## Coupling capacitance and pull-up resistance from Miller overshoot

### Model and conventions

A model inverter of the 28 nm class has its input at 0 and its output at rest at the supply voltage $V_{DD}$ when, at $t=0$, the input starts to rise as $v_{in}=st$. Four premises define the model:

- The pull-up is a constant resistance $R$ between supply and output, for either direction of current.
- A constant capacitance $C_M$ couples input and output.
- A constant load $C_L$ connects the output to ground.
- The pull-down carries no current until $v_{in}$ reaches its threshold $V_T$, at the turn-on time $t_n=V_T/s$.

The overshoot is $u=v_{out}-V_{DD}$, positive when the output lies above the supply. For $0\le t\le t_n$, current balance at the output reads

$$C_L\frac{dv_{out}}{dt}+C_M\left(\frac{dv_{out}}{dt}-s\right)=\frac{V_{DD}-v_{out}}{R},$$

which in terms of $u$ becomes

$$(C_L+C_M)\frac{du}{dt}+\frac{u}{R}=C_M s,\qquad u(0)=0 .$$

### Problem

The supply is 0.9 V, the load is $C_L=$ 2 fF, and the threshold is $V_T=$ 350 mV with a standard uncertainty of 5 mV. The overshoot is read at the instant of turn-on for three ramps, the slopes being $S$, $S/2$ and $S/4$. The readings below were made for this exercise and rounded to a tenth of a millivolt. Each has an independent standard uncertainty of 0.1 mV. The slopes and $C_L$ are taken as free of error.

| Slope | Value (V/ps) | Overshoot at turn-on | Reading (mV) |
|---|---|---|---|
| $S$ | 0.05 | $U_1$ | 46.2 |
| $S/2$ | 0.025 | $U_2$ | 37.3 |
| $S/4$ | 0.0125 | $U_4$ | 25.7 |

Find $C_M$ and $R$ from $U_1$ and $U_2$, with their uncertainties, and use $U_4$ to test the model.

### Overshoot at turn-on

Let $\tau=R(C_L+C_M)$. Multiplying the equation for $u$ by $e^{t/\tau}$ and integrating from 0 to $t$ gives

$$u(t)=\frac{C_M s}{C_L+C_M}\int_0^t e^{-(t-t')/\tau}\,dt'=RC_Ms\left(1-e^{-t/\tau}\right).$$

This rises with $t$, so its largest value up to turn-on is the one at $t_n$. Define

$$\kappa=\frac{C_M}{C_L+C_M},\qquad x=\frac{V_T}{S\tau}.$$

For slope $S/k$ the turn-on time is $kV_T/S=kx\tau$, and the overshoot there is

$$U_k=\kappa V_T\,\frac{1-e^{-kx}}{kx}.$$

The fraction equals $\int_0^1 e^{-kxy}\,dy$, which is less than 1 for $x>0$ and tends to 1 as $x\to0$. Hence $\kappa V_T$ is the upper bound on the overshoot at turn-on, approached for steep ramps.

### Inversion

Halving the slope makes the ratio of readings simple, because $1-e^{-2x}=(1-e^{-x})(1+e^{-x})$:

$$\frac{U_2}{U_1}=\frac{1+e^{-x}}{2}.$$

With $q=e^{-x}$ this yields, in turn,

$$q=\frac{2U_2}{U_1}-1,\qquad x=-\ln q,\qquad \kappa=\frac{U_1x}{V_T(1-q)},$$

$$C_M=\frac{\kappa}{1-\kappa}\,C_L,\qquad R=\frac{V_T(1-\kappa)}{S\,x\,C_L}.$$

The last formula uses $C_L+C_M=C_L/(1-\kappa)$. The readings give $q=$ 0.615, $x=$ 0.487 and $\kappa=$ 0.167. Therefore $C_M=$ 0.400 fF and $R=$ 5.99 kΩ.

### How errors carry through

Let $\varepsilon_1=\delta U_1/U_1$, $\varepsilon_2=\delta U_2/U_2$ and $\nu=\delta V_T/V_T$, and keep terms of first order. Since $1+q=2U_2/U_1$,

$$\delta q=(1+q)(\varepsilon_2-\varepsilon_1),\qquad \frac{\delta x}{x}=A(\varepsilon_1-\varepsilon_2),\qquad A=\frac{1+q}{qx}.$$

Differentiating $\ln\kappa$ gives

$$\frac{\delta\kappa}{\kappa}=(1+B)\varepsilon_1-B\varepsilon_2-\nu,\qquad B=A-\frac{1+q}{1-q}.$$

With $m=C_M/C_L=\kappa/(1-\kappa)$, the relations $\delta C_M/C_M=(1+m)\,\delta\kappa/\kappa$ and $\delta R/R=\nu-m\,\delta\kappa/\kappa-\delta x/x$ become

$$\frac{\delta C_M}{C_M}=(1+m)\left[(1+B)\varepsilon_1-B\varepsilon_2-\nu\right],$$

$$\frac{\delta R}{R}=-\left[A+m(1+B)\right]\varepsilon_1+\left[A+mB\right]\varepsilon_2+(1+m)\nu .$$

The coefficients at the measured point are:

| Relative error of | from $\varepsilon_1$ | from $\varepsilon_2$ | from $\nu$ |
|---|---|---|---|
| $C_M$ | 2.65 | −1.45 | −1.20 |
| $R$ | −5.84 | 5.64 | 1.20 |

The three errors are independent, so their contributions add in quadrature:

- $C_M=$ 0.400 ± 0.007 fF
- $R=$ 5.99 ± 0.16 kΩ

The threshold error enters the two results with opposite coefficients and cancels in their product:

$$RC_M=\frac{U_1}{S(1-q)}.$$

This expression contains neither $V_T$ nor $C_L$. Its relative error is $\varepsilon_1+(\varepsilon_2-\varepsilon_1)(1+q)/(1-q)$, and its value is 2.40 ± 0.03 ps. The product has a smaller relative uncertainty than either factor.

The bound $\kappa V_T=U_1x/(1-q)$ is likewise free of $V_T$. Its relative error is $(1+B)\varepsilon_1-B\varepsilon_2$, so the bound is 58.3 ± 0.3 mV.

### Choice of slope

The factor $A=(1+e^x)/x$ sets how strongly reading errors disturb $x$, and with it $\tau=V_T/(Sx)$. Its derivative has the sign of $(x-1)e^x-1$, which increases from $-2$ at $x=0$ and crosses zero once. The minimum therefore satisfies $(x-1)e^{x-1}=e^{-1}$, or

$$x_*=1+W(e^{-1}),$$

where $W$ is the principal branch of the Lambert function, defined by $W(y)e^{W(y)}=y$. For fixed relative reading errors, $\tau$ is least disturbed by them at $x_*=$ 1.28. Here this corresponds to a larger slope of the pair equal to $Sx/x_*=$ 0.0190 V/ps. At that point $A=$ 3.59, compared with 5.40 for the pair used.

### Test with the third reading

Applying the ratio rule to slopes $S/2$ and $S/4$ replaces $x$ by $2x$, so the model predicts

$$U_4=P,\qquad P=\frac{U_2}{2}(1+q^2).$$

The prediction contains neither $V_T$ nor $C_L$. Its relative error is

$$\frac{\delta P}{P}=(1+g)\varepsilon_2-g\varepsilon_1,\qquad g=\frac{2q(1+q)}{1+q^2}.$$

This gives $P=$ 25.7 ± 0.2 mV, against the reading of 25.7 mV. Combining the uncertainty of $P$ with that of $U_4$ in quadrature gives 0.2 mV for their difference. The observed difference is smaller than this, so the third reading is consistent with the constant $R$ and $C_M$ inferred from the first two.

The three readings are compared with the model's overshoot at turn-on as a function of the input slope $s$, for $V_T=$ 350 mV, $C_L=$ 2 fF and the inferred $C_M=$ 0.400 fF and $R=$ 5.99 kΩ. The curve passes through $U_1$ and $U_2$ by construction, and $U_4$, which was not used to find it, falls on it as well. Toward steeper ramps the curve flattens and approaches the bound $\kappa V_T$, which lies well above all three readings.

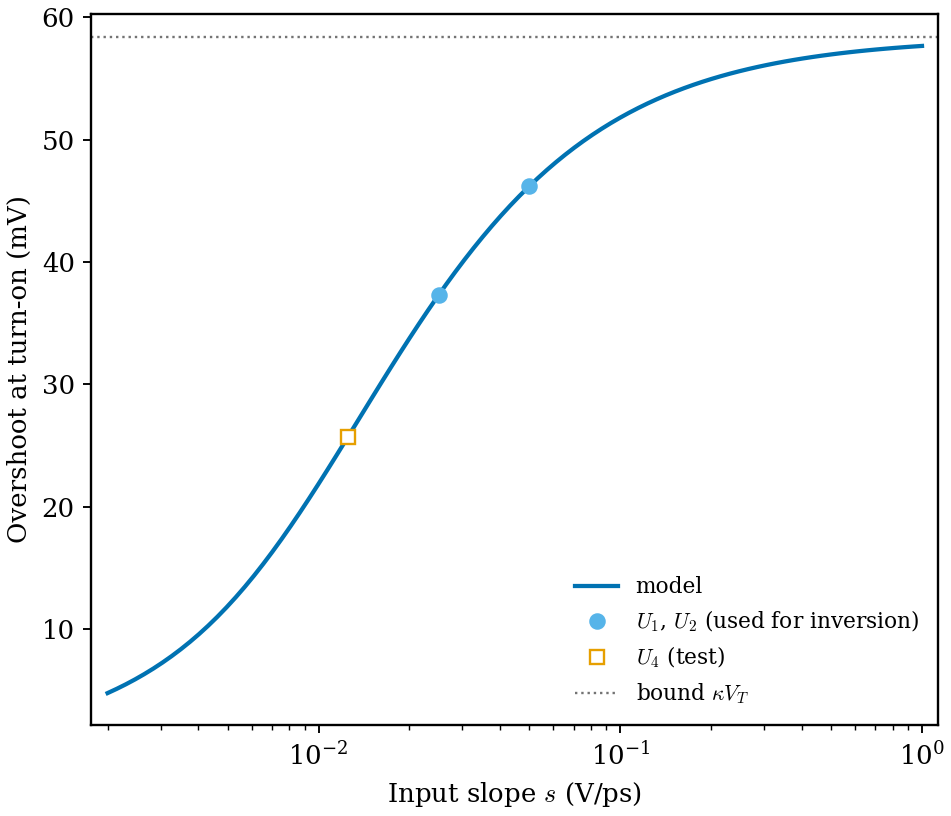

